# Appendix: The free tip in the half-wave exponential horn

A lossless horn whose diameter falls exponentially by the ratio $N$ has the free-free half-wave length and displacement gain

$$
L_0=\frac{c}{2f}\sqrt{1+\left(\frac{\ln N}{\pi}\right)^2},\qquad G_0=N ,
$$

where $c=\sqrt{E/\rho}$ is the bar wave speed, $E$ Young's modulus, $\rho$ the density and $f$ the frequency. The assumption examined here is that the narrow end is free. A horn that carries a bonding tool has a mass at that end. This appendix replaces the free tip by a tip with a rigid mass $m$ and derives the first-order changes in length, resonance frequency and gain.

## 1. Premises and conventions

The coordinate $x$ runs from the wide end, $x=0$, to the tip, $x=L$. The axial displacement is $u(x)\cos\omega t$ with $\omega=2\pi f$, and tensile stress is positive. Cross-sections stay plane, the stress is uniaxial and uniform over each section, the material is linear and homogeneous, and there is no loss. The tool is a point mass that moves axially with the tip face.

With $\Lambda=\ln N$, the diameter is $d(x)=d_0e^{-\Lambda x/L}$ and the area is $S(x)=S_0e^{-2\Lambda x/L}$. The tip area is therefore $S_1=S_0/N^2$. Gain means the magnitude $G=|u(L)/u(0)|$.

## 2. Where the assumption enters

The force balance on a slice of the horn is

$$
(ESu')'+\rho\omega^2Su=0 .
$$

In the scaled coordinate $s=x/L$, with $k=\omega/c$, it becomes

$$
\frac{d^2u}{ds^2}-2\Lambda\frac{du}{ds}+k^2L^2u=0 .
$$

The wide end is kept free, so $du/ds=0$ at $s=0$. The solution with amplitude $A$ at that end is

$$
u=A\,e^{\Lambda s}\left(\cos\theta s-\frac{\Lambda}{\theta}\sin\theta s\right),\qquad \theta^2=k^2L^2-\Lambda^2 ,
$$

and its slope is

$$
\frac{du}{ds}=-A\,\frac{\theta^2+\Lambda^2}{\theta}\,e^{\Lambda s}\sin\theta s .
$$

Nothing has yet been said about the tip. The free-tip assumption enters at this point, as $du/ds=0$ at $s=1$. It gives $\sin\theta=0$, and the half-wave mode is $\theta=\pi$. Then $k^2L_0^2=\pi^2+\Lambda^2$, which is the length formula above, and $u(L)/u(0)=e^{\Lambda}\cos\pi=-N$, which is the gain.

## 3. The tip condition with a mass

The horn pulls the mass with the force $-ES_1u'(L)$. Newton's law for harmonic motion then reads

$$
ES_1u'(L)=m\omega^2u(L).
$$

It is convenient to express the mass as a length of bar with the tip's cross-section:

$$
\ell=\frac{m}{\rho S_1},\qquad \varepsilon=\frac{\ell}{L}.
$$

Division by $ES_1$ and use of $E=\rho c^2$ give $du/ds=k^2L^2\varepsilon\,u$ at $s=1$. Inserting the solution and cancelling the common factor $k^2L^2=\theta^2+\Lambda^2$ leaves

$$
(1-\varepsilon\Lambda)\sin\theta+\varepsilon\theta\cos\theta=0 .
$$

This is the full frequency condition under the stated premises. The branch that continues the half-wave mode has $\theta\to\pi$ as $\varepsilon\to0$. Setting $\theta=\pi+\delta\theta$ and keeping first-order terms gives $-\delta\theta-\pi\varepsilon=0$, so

$$
\delta\theta=-\pi\varepsilon .
$$

The taper drops out of this phase correction at first order. It returns through the relation between $\theta$ and $kL$.

## 4. First corrections

**Length at fixed frequency and fixed end diameters.** Varying $k^2L^2=\theta^2+\Lambda^2$ at constant $k$ and $\Lambda$ gives $k^2L_0\,\delta L=\pi\,\delta\theta$. Hence

$$
\delta L=-\frac{\ell}{1+(\Lambda/\pi)^2}.
$$

The loaded horn must be shorter.

**Frequency at fixed length.** If the horn keeps the length $L_0$, the same relation is varied at constant $L$:

$$
\frac{\delta f}{f}=-\frac{\ell/L_0}{1+(\Lambda/\pi)^2}.
$$

An energy argument gives this result independently. For small $m$, Rayleigh's principle with the unloaded mode yields

$$
\frac{\delta f}{f}=-\frac{m\,u(L)^2}{2\int_0^{L_0}\rho Su^2\,dx}.
$$

In the integrand the factor $e^{-2\Lambda s}$ of the area cancels the factor $e^{2\Lambda s}$ of $u^2$. What remains is

$$
\int_0^1\left(\cos\pi s-\frac{\Lambda}{\pi}\sin\pi s\right)^2ds=\frac12\left(1+\frac{\Lambda^2}{\pi^2}\right).
$$

With $u(L)^2=N^2A^2$ and $S_0=N^2S_1$, the frequency formula follows again.

**Gain.** The solution at $s=1$ gives $G=N\,|\cos\theta-(\Lambda/\theta)\sin\theta|$. Eliminating the trigonometric functions with the full frequency condition yields

$$
G=\frac{N}{\sqrt{(1-\varepsilon\Lambda)^2+\varepsilon^2\theta^2}}\approx N\left(1+\frac{\ell}{L_0}\ln N\right).
$$

For $N>1$ the first-order effect of the mass is to raise the gain at resonance.

## 5. Shortening a finished horn

The length correction above holds both end diameters fixed, so a shorter horn has a steeper taper. Cutting material from the tip of a finished horn is a different operation. It keeps the profile, and therefore the constant $\beta=\Lambda/L_0$. The cut is chosen to restore the original frequency, so the constant $\kappa=\sqrt{k^2-\beta^2}=\pi/L_0$ is kept as well.

Let the cut remove the length $b$. The frequency condition in these constants is

$$
(1-\beta\ell)\sin\kappa(L_0-b)+\kappa\ell\cos\kappa(L_0-b)=0 ,
$$

where $\ell$ is evaluated with the area at the cut. That area differs from $S_1$ by a term of order $b$, which changes $b$ at second order. To first order the condition reads $\kappa b-\kappa\ell=0$, so

$$
b=\ell .
$$

The removed material has the same mass as the tool. The cut lowers the diameter ratio to $N(1-\beta\ell)$, while the load raises the gain relative to that ratio by the factor $1+\beta\ell$. The product is $N$ to first order: the gain of the original horn is retained.

This also shows why, for $N>1$, the shortening in Section 4 is smaller than $\ell$. Near a free tip the slope $u'$ vanishes, so a short end piece moves almost as a rigid body and can be exchanged for an equal mass. When the end diameters are held fixed instead, the steeper taper contributes its own change to the resonance, and a smaller shortening suffices.

## 6. Size at 60 kHz

The setting is a stainless steel horn at 60 kHz. It is represented by a model horn with an assumed bar speed of 5000 m/s, an assumed density of 8000 kg/m³, an assumed diameter ratio $N=$ 3 and an assumed tip diameter of 4 mm. The tool has an assumed mass of 50 mg. The numbers below belong to this model.

The free-tip formula gives $L_0=$ 44.1 mm. The tool mass corresponds to $\ell=$ 0.497 mm of tip-section bar, so $\ell/L_0=$ 0.0113. The first-order results are:

- With fixed end diameters, the horn is shortened by 0.443 mm, or 1.00 percent of its length.
- With a finished profile, the tip is cut back by 0.497 mm.
- With no change of length, the resonance falls by 602 Hz. The root of the full condition gives 602 Hz.
- With fixed end diameters, the gain rises from 3 to 3.037.

The next table compares the first-order results with the root of the full condition for the horn with fixed end diameters, retuned to 60 kHz. The lighter and heavier tool masses are also assumed.

| Tool mass (mg) | Shortening, first order (mm) | Shortening, full condition (mm) | Gain rise, first order (%) | Gain rise, full condition (%) |
|---:|---:|---:|---:|---:|
| 25 | 0.222 | 0.223 | 0.619 | 0.610 |
| 50 | 0.443 | 0.448 | 1.24 | 1.20 |
| 100 | 0.886 | 0.904 | 2.48 | 2.32 |

At 100 mg the first-order shortening is 1.98 percent below the value from the full condition. In all three rows the first-order formula underestimates the shortening and overestimates the gain rise.

The tool mass $m$ is varied in the figure well beyond the range of the table, and the gain rise is plotted for the horn retuned to 60 kHz, with $N=$ 3, a tip diameter of 4 mm, a bar speed of 5000 m/s and a density of 8000 kg/m³ held fixed. The two curves leave the origin together, but only the first-order line keeps rising. The gain from the full condition passes through a maximum and then falls, so a heavier tool does not raise the gain indefinitely.

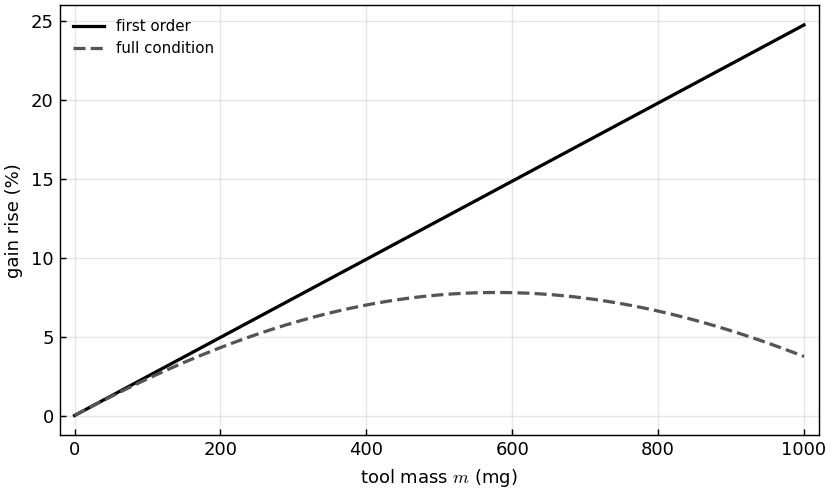

## 7. How the correction scales with gain

Suppose the wide-end area $S_0$, the frequency and the tool mass are fixed, and $N$ is raised by narrowing the tip. Substituting $S_1=S_0/N^2$ and the expression for $L_0$ into the frequency correction gives

$$
\frac{|\delta f|}{f}=\frac{2fm}{\rho cS_0}\,\frac{N^2}{\left[1+(\ln N/\pi)^2\right]^{3/2}} .
$$

The logarithm of the right-hand side has the derivative $2-3\Lambda/(\pi^2+\Lambda^2)$ with respect to $\Lambda$. Since $\pi^2+\Lambda^2\ge2\pi\Lambda$, this derivative is at least $2-3/(2\pi)$, which is positive. The first-order detuning therefore grows with $N$ throughout $N\ge1$; it represents the detuning of the horn under the premise $\ell\ll L_0$. In the model horn, a change from $N=$ 3 to $N=4$ at fixed wide-end diameter multiplies the first-order detuning by 1.62.

The free-tip length is thus the limit $m\ll\rho S_1L_0$ of the loaded design. For a small tool mass, the horn with prescribed end diameters has the corrected length

$$
L\approx\frac{c}{2f}\sqrt{1+\left(\frac{\ln N}{\pi}\right)^2}-\frac{m}{\rho S_1\left[1+(\ln N/\pi)^2\right]} .
$$